# Life of a solder joint with a shrinking ligament under fixed load

Dear colleague,

Your SnAg busbar joint loses cross-section as it cracks, while the pull stays the same. Under the premises below, a crack that crosses the whole width $w$ takes

$$N=\frac{w}{C\,W_0^{m}\,[\,m(n+1)+1\,]}$$

cycles. That is shorter than growth at the initial rate by the factor $m(n+1)+1$. I derive this first, then work out how each parameter acts when it is small or large, and where the regimes meet.

## Premises and conventions

The joint is a strip of width $w$ and depth $b$. Each cycle raises the load from zero to the peak $P$ and back. A straight crack of length $a$ runs in from one edge and leaves the ligament $\ell=w-a$. The pull stays centred on the ligament, so there is no bending and the nominal peak stress is $\sigma=P/(b\ell)$. Write $r=\ell/w$ and $\sigma_0=P/(bw)$; then $\sigma=\sigma_0/r$.

The stress–strain loop is closed and keeps its shape. Its area is therefore proportional to stress times plastic strain range. With a plastic strain range proportional to $\sigma^n$, the work density per cycle is

$$\Delta W=W_0\,r^{-(n+1)},$$

where $W_0$ belongs to the uncracked joint. The crack grows as $da/dN=C\,\Delta W^m$, with $N$ treated as continuous. The ligament breaks at once when $\sigma$ reaches a strength $\sigma_u$.

## What dimensions fix

Cycles enter only through $da/dN$, so the cycle may be counted as a unit of its own. Then $C$ carries length per cycle divided by energy density to the power $m$. The one combination of $w$, $C$ and $W_0$ that has the unit of cycles is

$$N_c=\frac{w}{C W_0^m},$$

the life at constant initial rate. Stress enters the remaining problem through $\lambda=\sigma_0/\sigma_u$, and the initial crack $a_0$ through $r_0=1-a_0/w$. Hence $N=N_c\,F(m,n,r_0,\lambda)$.

The function $F$ needs the growth law. Set $p=m(n+1)$ and $q=p+1$. Since $dr/dN=-r^{-p}/N_c$,

$$F=\int_\lambda^{r_0} r^{p}\,dr=\frac{r_0^{q}-\lambda^{q}}{q}=\frac{r_0^{q}}{q}\,(1-y^{q}),\qquad y=\frac{\lambda}{r_0}.$$

Here $y$ is the peak stress on the starting ligament divided by the strength, and $y<1$ is required. With $r_0=1$ and $\lambda=0$ this gives $F=1/q$, the opening result.

## The exponents $m$ and $n$

Take $r_0=1$, $\lambda=0$ and hold $N_c$ fixed. Then $F=1/(1+p)$, and

$$F=1-p+\dots\quad(p\ll1),\qquad F=\frac1p\left(1-\frac1p+\dots\right)\quad(p\gg1).$$

The leading terms meet at $p=1$, where $F=1/2$. For $m$ at given $n$, this crossover is $m=1/(n+1)$.

For $n$ at given $m$, write $F=1/(1+m+mn)$:

$$F=\frac{1}{1+m}\left(1-\frac{mn}{1+m}+\dots\right)\quad(n\to0),\qquad F=\frac{1}{mn}\left(1-\frac{1+m}{mn}+\dots\right)\quad(n\to\infty).$$

These leading terms meet at $n=(1+m)/m$.

Your calibration may fix a growth rate $g_r$ at a reference work density $W_r$, rather than $N_c$. Then $C=g_r/W_r^m$, and with $L=\ln(W_r/W_0)$

$$N=\frac{w}{g_r}\,\frac{e^{Lm}}{m(n+1)+1}.$$

For small $m$ this is $(w/g_r)[1+m(L-n-1)+\dots]$. For large $m$ it is $(w/g_r)\,e^{Lm}/[m(n+1)]$ times $1-1/[m(n+1)]+\dots$. The logarithmic slope is

$$\frac{d\ln N}{dm}=L-\frac{n+1}{m(n+1)+1}.$$

If $0<L<n+1$, the life has a minimum at $m_{\min}=1/L-1/(n+1)$: a larger $m$ shortens life below this value and lengthens it above.

## The initial crack

Let $x_0=a_0/w$ and $\lambda=0$. The life is multiplied by

$$(1-x_0)^q=1-qx_0+\tfrac12 q(q-1)x_0^2-\dots$$

The linear estimate reaches zero at $x_0=1/q$, which marks the crossover at $a_0=w/q$. When $q$ is large but $qx_0^2$ is small, expanding the logarithm gives the more useful form

$$(1-x_0)^q=e^{-qx_0}\left(1-\tfrac12 qx_0^2+\dots\right).$$

At the other end, $r_0\to0$, the life falls as $r_0^q$. A finite strength then supplies the correction factor $1-(\lambda/r_0)^q$, which vanishes when $r_0$ reaches $\lambda$.

## The load

At fixed width, $W_0\propto P^{n+1}$, so $N_c\propto P^{-p}$. For small $y$, $N\propto P^{-p}(1-y^q)$: the final break removes the fraction $y^q$ of the life.

Near immediate failure, let $\Delta=r_0-\lambda$ be small. Expanding $r^p$ about $r_0$ inside the integral gives

$$F=r_0^{p}\Delta\left(1-\frac{p\Delta}{2r_0}+\dots\right).$$

Its leading term equals the low-load value $r_0^q/q$ at $\Delta=r_0/q$, that is, at $y=p/q$.

The slope of your load–life plot gives a second crossover. Define $S=-d\ln N/d\ln P$ at fixed $w$ and $a_0$. Then

$$S=p+\frac{q\,y^{q}}{1-y^{q}}.$$

It starts as $p+qy^q$ and ends as $1/(1-y)+p/2-1$ for $y\to1$. The two terms of $S$ are equal when $y^q=p/(2p+1)$, so

$$y_*=\left(\frac{p}{2p+1}\right)^{1/q}.$$

Above $y_*$, the final break contributes more to the slope than crack growth does.

## The width

The answer depends on what you hold fixed. At fixed $\sigma_0$, $r_0$ and $\lambda$, the life grows as $w$. At fixed $P$ and $b$, the growth law reads $d\ell/dN=-K\ell^{-p}$ with $K$ independent of $w$. For an uncracked joint,

$$N=\frac{w^q-\ell_u^q}{Kq},\qquad \ell_u=\frac{P}{b\sigma_u}.$$

For $w\gg\ell_u$ the life grows as $w^q$, with correction factor $1-(\ell_u/w)^q$. Just above $\ell_u$,

$$N=\frac{\ell_u^p\,(w-\ell_u)}{K}\left[1+\frac{p\,(w-\ell_u)}{2\ell_u}+\dots\right],$$

and the correction equals the leading term at $w-\ell_u=2\ell_u/p$. For a joint with an initial crack, replace $w$ by $w-a_0$ in these formulas.

## The last cycle

The growth per cycle equals the remaining ligament when $r^{q}=1/N_c$, that is, at $r_c=N_c^{-1/q}$. The continuous law assigns the ligament at that point a remaining life of $1/q$ cycle. If $\lambda>r_c$, the strength limit ends the test before this point.

## Numbers for a model of your joint

The joint has $w$ = 2 mm, $b$ = 5 mm, an initial crack of 0.1 mm and a peak load of 150 N, so $\sigma_0$ = 15 MPa. The material parameters are assumed:

- exponents $n$ = 5 and $m$ = 1.1;
- strength $\sigma_u$ = 30 MPa;
- work density $W_0$ = 0.0015 MPa (1 MPa is 1 MJ/m³);
- growth rate $g_r$ = 300 nm per cycle at $W_r$ = 0.1 MPa.

The lives below are therefore those of the model, not measured properties of SnAg.

These inputs give $p$ = 6.60 and $q$ = 7.60. The initial rate for an uncracked joint is 2.96 nm per cycle, and $N_c$ = 6.76 × 10⁵ cycles. Full crossing from zero crack length, without a strength limit, takes 8.90 × 10⁴ cycles. With the initial crack and the final break included, the life is 5.98 × 10⁴ cycles.

The initial crack multiplies the life by 0.677; the linear estimate gives 0.620, and the exponential with its correction gives 0.677. The final break removes the fraction 0.00761. Over the actual range from $r_0$ to $\lambda$, growth at the rate $C W_0^m$ would last 5.09 times as long. This differs from $q$ because $q$ belongs to full crossing.

| Crossover | Location | Model joint |
|---|---|---|
| $m=1/(n+1)$ | 0.167 | 1.1 |
| $n=(1+m)/m$ | 1.91 | 5 |
| $m_{\min}$, fixed calibration | 0.0714 | 1.1 |
| $a_0=w/q$ | 0.263 mm | 0.1 mm |
| load at $y=p/q$ | 248 N | 150 N |
| load at $y=y_*$ | 258 N | 150 N |

The model joint lies on the large side of the crossovers in $m$ and $n$, and on the small side of those in crack length and load. At fixed calibration, $d\ln N/dm$ = 3.41 for full crossing, so raising $m$ lengthens the life here.

The strength limit acts at $\lambda$ = 0.500, before the one-cycle limit at $r_c$ = 0.171. Without the strength limit or an initial crack, doubling the width multiplies the life by 194 at fixed load, and by 2 at fixed nominal stress.

A load series on the same joint, with the same initial crack, gives:

| Peak load (N) | $y$ | Fraction lost to final break, $y^q$ | Life (cycles) | Slope $S$ |
|---|---|---|---|---|
| 75 | 0.263 | 3.92 × 10⁻⁵ | 5.85 × 10⁶ | 6.60 |
| 150 | 0.526 | 0.00761 | 5.98 × 10⁴ | 6.66 |
| 225 | 0.789 | 0.166 | 3460 | 8.11 |
| 270 | 0.947 | 0.663 | 420 | 21.6 |

The last load lies above $y_*$; the first three lie below it.

Peak load $P$ is varied in the plot of the model joint's life, with $w$ = 2 mm, $b$ = 5 mm, $a_0$ = 0.1 mm and the material parameters above held fixed, while the work density scales as $P^{n+1}$. The full result follows the low-load power law at first, then falls below it and joins the leading term for near-immediate failure. The two limiting forms cross at 248 N, where the full life lies below both.

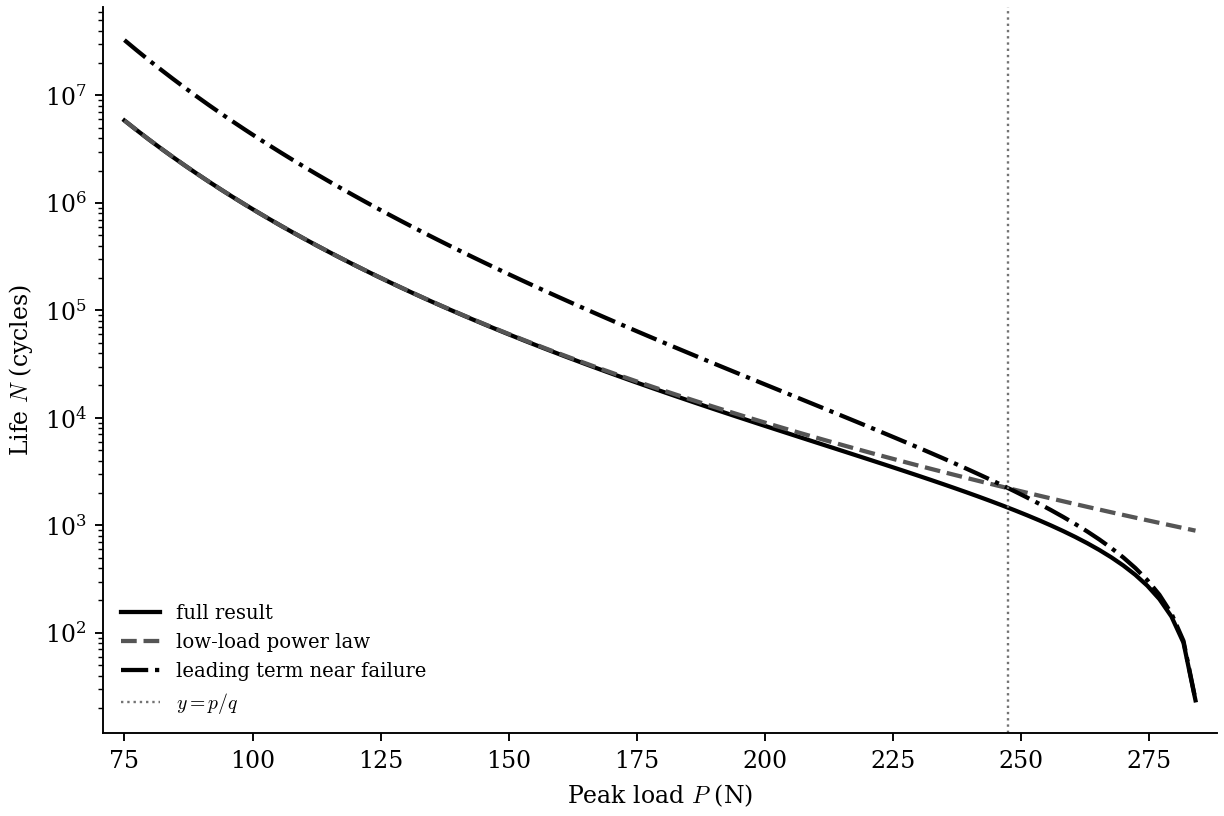

## What to plot

Integrating the growth law to an intermediate cycle count gives

$$r^q=r_0^q-\frac{qN}{N_c}.$$

With the right $q$, a plot of $(\ell/w)^q$ against cycles is a straight line of slope $-q/N_c$. At half its life, the model joint has a crack of 0.264 mm; at the final break the crack is 1 mm long. Crack length is thus a poor linear clock, whereas $r^q$ is a linear one.

You can also obtain $p$ in two ways: from the slope of $\ln(da/dN)$ against $\ln\ell$, which is $-p$, and from the low-load limit of $S$. Under the premises above the two values must agree. If they differ beyond their measurement errors, at least one premise fails for your joint.